Dear colleague,

The field slope and the activation energy that you extract from the steady leakage of a two-layer stack are weighted means of the slopes and activation energies of its layers, and one set of weights serves for both. I derive these weights below, show how you can separate the layers again with a thickness series, and work through a model of tunnelling Al₂O₃ in series with hopping TiO₂.

Premises and conventions

Take two homogeneous planar layers of thicknesses d₁ and d₂, with D = d₁ + d₂. Layer 1 touches the cathode and layer 2 the anode, so electrons cross layer 1 first. The voltage V is that of the anode relative to the cathode. Fields and current densities count as positive when they point from anode to cathode. The whole stack has one temperature T. I write β = 1/(kT), with k Boltzmann's constant, and q for the elementary charge. Sums run over i = 1, 2, and a current density inside a logarithm is measured in a fixed unit. I make four premises.

(a) Neither layer holds a net charge in its interior. By Gauss's law each then has a uniform field Fᵢ, which I take to be positive, and a voltage drop Vᵢ = dᵢFᵢ. The drops add up as

V = V₀ + d₁F₁ + d₂F₂.   (1)

The offset V₀ collects the work-function difference of the electrodes and any fixed interface dipoles. The thicknesses and V₀ are constants, independent of voltage and temperature.

(b) The conduction current density in layer i is a positive, continuously differentiable function Jᵢ(Fᵢ, T) of its own field and the temperature, and of no further variable. Its field slope and its activation energy at fixed field are

sᵢ = (∂ ln Jᵢ/∂Fᵢ) at fixed T,
Aᵢ = −(∂ ln Jᵢ/∂β) at fixed Fᵢ.   (2)

Both may depend on field and temperature, and Aᵢ includes the temperature dependence of any prefactor. I require sᵢ > 0 throughout the range considered.

(c) The interface between the layers can store a sheet charge σ of either sign, and no current bypasses either layer. Since J₂ brings positive charge to the interface and J₁ takes it away, charge conservation reads

dσ/dt = J₂ − J₁.   (3)

(d) Each reading is taken in the steady state, dσ/dt = 0, so that

J₁(F₁, T) = J₂(F₂, T) = J.   (4)

The operating point

Because sᵢ > 0, each Jᵢ rises strictly with its field at fixed temperature. It therefore has an inverse Fᵢ(J, T), which is differentiable by the implicit function theorem. Inserting both inverses in (1) gives

V = V₀ + d₁F₁(J, T) + d₂F₂(J, T).   (5)

The right side rises strictly with J, so a given V and T admit at most one steady current. I consider voltages for which (5) has a solution with both layers inside the range of their laws. The derivative of the right side with respect to J is positive, so the same theorem makes J(V, T) differentiable.

The quantities you measure are the voltage slope and the activation energy at fixed voltage,

S = (∂ ln J/∂V) at fixed T,
Eₐ = −(∂ ln J/∂β) at fixed V.   (6)

If you plot ln J against the mean field (V − V₀)/D, the apparent field slope is sₐ = DS.

The two results

Move from one steady state to a neighbouring one by changing V and β. Equation (4) holds in both states, so ln J changes by the same amount in the two layers. The chain rule and the definitions (2) give, for each layer,

d ln J = sᵢ dFᵢ − Aᵢ dβ.

Since sᵢ is not zero, I can solve for the change of field:

dFᵢ = (d ln J + Aᵢ dβ)/sᵢ.   (7)

Now define

uᵢ = dᵢ/sᵢ,   U = u₁ + u₂,   wᵢ = uᵢ/U.   (8)

The quantity uᵢ is a voltage: it is the extra drop that layer i needs per unit increase of ln J at fixed temperature. Multiply (7) by the thickness dᵢ and add the two equations. By (1) the left sides sum to dV, so

dV = U d ln J + (u₁A₁ + u₂A₂) dβ.   (9)

Setting dβ = 0 in (9) gives the first result,

S = 1/U = 1/(d₁/s₁ + d₂/s₂).   (10)

The apparent field slope sₐ = D/U is thus the harmonic mean of s₁ and s₂, weighted by thickness. Because dᵢ = uᵢsᵢ, we have D = Σ uᵢsᵢ, and the same slope can be written

sₐ = w₁s₁ + w₂s₂.   (11)

Setting dV = 0 in (9) gives U d ln J = −(u₁A₁ + u₂A₂) dβ. With the definition (6) this is the second result,

Eₐ = w₁A₁ + w₂A₂,   wᵢ = (dᵢ/sᵢ)/(d₁/s₁ + d₂/s₂).   (12)

The weights are positive and sum to one. Hence sₐ lies between s₁ and s₂, and Eₐ lies between A₁ and A₂. All these quantities are evaluated at the fields of the operating point. Even if A₁ and A₂ are two different constants, your Arrhenius plot is curved wherever the weights change with temperature.

If you relax premise (a) to let V₀ depend on temperature, the left side of (9) becomes dV − (dV₀/dβ) dβ. Equation (10) is unchanged, while the right side of (12) gains the term S dV₀/dβ = −SkT² dV₀/dT. From here on I keep V₀ constant.

What the weights measure

At fixed temperature, (7) gives dVᵢ = uᵢ d ln J, and (9) gives dV = U d ln J. Their ratio is

wᵢ = (∂Vᵢ/∂V) at fixed T.

The weight of a layer is therefore its share of a small added voltage. To compare this with its share of the whole drop, introduce the local exponent pᵢ = ∂ ln Jᵢ/∂ ln Fᵢ = sᵢFᵢ. Then uᵢ = Vᵢ/pᵢ, and

w₂/w₁ = (V₂/V₁)(p₁/p₂).   (13)

The two kinds of share agree when p₁ = p₂, as they do for two ohmic layers. When p₁ exceeds p₂, layer 2 has more weight than its voltage drop would suggest.

At fixed voltage, put d ln J = −Eₐ dβ in (7):

(∂Fᵢ/∂β) at fixed V = (Aᵢ − Eₐ)/sᵢ.   (14)

Heating lowers β, so it moves voltage away from the layer with the larger activation energy and onto the other. In this way the current through a layer with a temperature-independent law can be thermally activated.

How the steady state is reached

Let the layers have constant permittivities εᵢε₀, with instantaneous polarisation, and capacitances per area Cᵢ = εᵢε₀/dᵢ. Gauss's law at the interface gives

σ = C₁V₁ − C₂V₂.   (15)

In the steady state (5) has already fixed V₁ and V₂, and (15) gives the charge that must collect to sustain them. Away from the steady state, solving (1) and (15) for the drops gives

V₁ = [C₂(V − V₀) + σ]/(C₁ + C₂),
V₂ = [C₁(V − V₀) − σ]/(C₁ + C₂).

At fixed V and T, a small excess δσ therefore raises V₁ by δσ/(C₁ + C₂) and lowers V₂ by the same amount. The differential conductance per area of layer i is ∂Jᵢ/∂Vᵢ = J/uᵢ. To first order in δσ, equation (3) becomes d(δσ)/dt = −δσ/τ, with

τ = (C₁ + C₂)/[J(1/u₁ + 1/u₂)].   (16)

This time is positive, so the steady state is stable. After a small step in voltage or temperature, you meet premise (d) by waiting for a time long compared with τ.

Separating the layers

Suppose that the law of layer 2 does not depend on its thickness. Compare two stacks that differ in d₂ and are otherwise the same, at equal temperature and equal current density. By (4) they have the same Fᵢ, and hence the same sᵢ and Aᵢ. Equations (5), (10) and (12) show that V, 1/S = Σ dᵢ/sᵢ and Eₐ/S = Σ dᵢAᵢ/sᵢ are then linear in d₂. With Δ for the difference between the stacks,

ΔV = F₂ Δd₂,   Δ(1/S) = Δd₂/s₂,   Δ(Eₐ/S) = A₂ Δd₂/s₂.

Dividing the first and the third of these by the second gives

p₂ = ΔV/Δ(1/S),   A₂ = Δ(Eₐ/S)/Δ(1/S).   (17)

You can thus obtain the exponent and the activation energy of layer 2 without knowing the law of layer 1.

A tunnelling layer and a hopping layer

For layer 1, the Al₂O₃, I take the Fowler–Nordheim law. Its conditions are a free-electron cathode treated at zero temperature, a triangular barrier of height φ without image force, a WKB transmission whose exponent is linearised about the Fermi level, and no backward current. The barrier is triangular when qV₁ > φ. With tunnelling mass m*, free-electron mass mₑ and Planck's constant h = 2πħ,

J₁ = K F₁² exp(−B/F₁),
K = q³mₑ/(8πhφm*),   B = 4√(2m*φ³)/(3ħq).   (18)

Differentiating ln J₁ = ln K + 2 ln F₁ − B/F₁ gives

s₁ = 2/F₁ + B/F₁²,   A₁ = 0,   u₁ = d₁F₁²/(2F₁ + B).   (19)

For layer 2, the TiO₂, I take independent electrons of fixed density n, neutralised by a fixed background charge. They hop between planes of sites a distance ℓ apart, with attempt frequency ν in each direction, over a barrier W located midway. The parameters n, ℓ, ν and W are constants. The field lowers the forward barrier by qℓF₂/2 and raises the backward one by the same amount, and I require qℓF₂/2 < W. With x = βqℓF₂/2, the two rates are ν exp(−βW + x) and ν exp(−βW − x). The drift velocity is ℓ times their difference, so

J₂ = 2qnℓν exp(−βW) sinh x.   (20)

The derivative of ln sinh x is coth x, while ∂x/∂F₂ = βqℓ/2 and ∂x/∂β = x/β. Therefore

s₂ = (βqℓ/2) coth x,   A₂ = W − kT x coth x,
u₂ = [2kTd₂/(qℓ)] tanh x.   (21)

Both s₁ and s₂ are positive, as premise (b) demands. The exponents are p₁ = 2 + B/F₁ and p₂ = x coth x, so the hopping barrier follows from the quantities in (17) as

W = A₂ + kTp₂.   (22)

Since A₁ = 0, equation (12) reduces to

Eₐ = w₂A₂ = (W − kT x coth x) u₂/(u₁ + u₂).   (23)

Numerical illustration

All the following parameters are assumed, and the results belong to this model stack. For the Al₂O₃ layer I assume d₁ = 5 nm, φ = 2.5 eV and m*/mₑ = 0.3. For the TiO₂ layer I assume d₂ = 20 nm, ℓ = 2 nm, n = 10¹⁸ cm⁻³, ν = 10¹³ s⁻¹ and W = 0.4 eV. I assume V₀ = 0 and work at T = 300 K. Equation (18) gives K = 2.06 × 10⁻⁶ A/V² and B = 14.8 V/nm.

To find the operating point, equate (18) and (20), solve for x, and insert the result in (1):

x = arsinh[J₁(F₁) exp(βW)/(2qnℓν)],
V = d₁F₁ + 2kTd₂x/(qℓ).

This is one equation for F₁ at each voltage. Its root, inserted in (8), (11), (19), (21) and (23), gives the following values.

V (V) | J (A/cm²) | V₂ (V) | w₂ | sₐ (nm/V) | A₂ (eV) | Eₐ (eV)
3.0 | 0.00139 | 0.00586 | 0.0497 | 212 | 0.374 | 0.0186
3.5 | 0.0292 | 0.122 | 0.459 | 95.7 | 0.374 | 0.172
4.0 | 0.111 | 0.422 | 0.688 | 49.4 | 0.369 | 0.254
5.0 | 0.557 | 1.15 | 0.736 | 36.4 | 0.341 | 0.251
6.0 | 2.29 | 1.87 | 0.714 | 34.6 | 0.306 | 0.219

Both fields rise with V, so the two barrier conditions can be checked at the ends of the table. At the lowest voltage qV₁ = 2.99 eV, which exceeds φ. At the highest, qℓF₂/2 = 0.0937 eV, which is below W.

The apparent activation energy first rises with voltage, because the hopping layer gains weight. Between the last two rows it falls: u₂ is close to its ceiling 2kTd₂/(qℓ) = 0.517 V, u₁ keeps growing, and A₂ decreases. This whole variation arises with one fixed hopping barrier and the same two conduction laws.

A broad maximum of Eₐ lies between 4.0 and 5.0 V, as you can see in the plot of Eₐ and A₂ against voltage for d₁ = 5 nm, d₂ = 20 nm and T = 300 K. The hopping layer's own activation energy A₂ has no such maximum: it starts about kT below the barrier W and only falls. By (23) the ratio of the two curves is the weight w₂, so at the lowest voltages your Arrhenius plot would reveal almost nothing of the barrier.

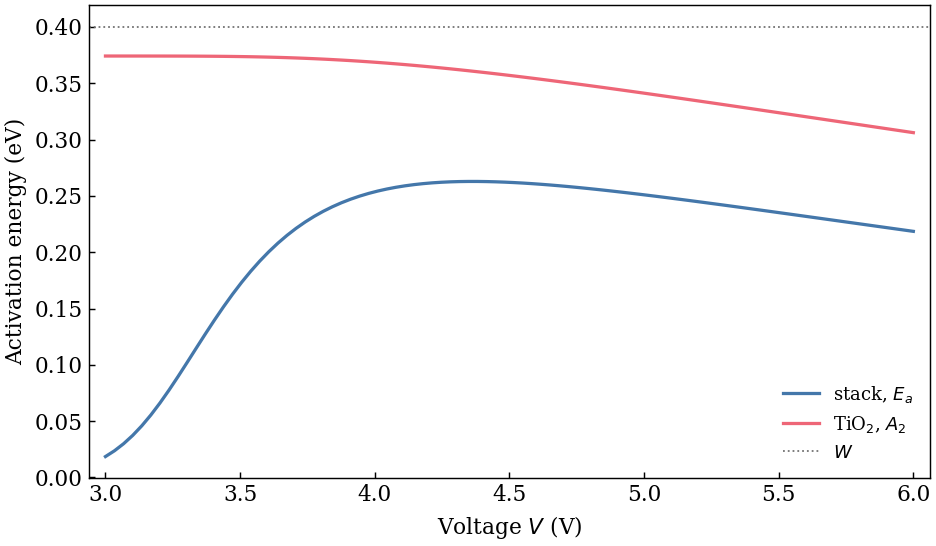

Look more closely at V = 3.5 V. The hopping layer takes 3.49 % of the voltage. The exponents are p₁ = 23.9 and p₂ = 1.02, however, and (13) makes its weight w₂ = 0.459, more than ten times that share. The layer slopes are s₁ = 35.4 nm/V and s₂ = 167 nm/V, so u₁ = 0.141 V, u₂ = 0.120 V and S = 3.83 V⁻¹. Your Arrhenius plot would give Eₐ = 0.172 eV, less than half of the hopping barrier.

For the interface charge and the waiting time, I assume that the layers have the static permittivities of the bulk crystals along the c axis. The compiled values are ε₁ = 11.614 for corundum (listed by Stokey, 2021) and ε₂ = 170 for rutile (Crystal data cards). At this operating point, (15) and (16) then give σ/q = 3.8 × 10¹³ cm⁻² and τ = 2.1 × 10⁻⁵ s for the model.

Finally, take a second stack with an assumed d₂ = 40 nm. It carries the same current density at V = 3.622 V, where S = 2.62 V⁻¹ and Eₐ = 0.235 eV. Applied to the pair of stacks, (17) gives p₂ = 1.02 and A₂ = 0.374 eV, and (22) returns W = 0.400 eV, the barrier that was put in.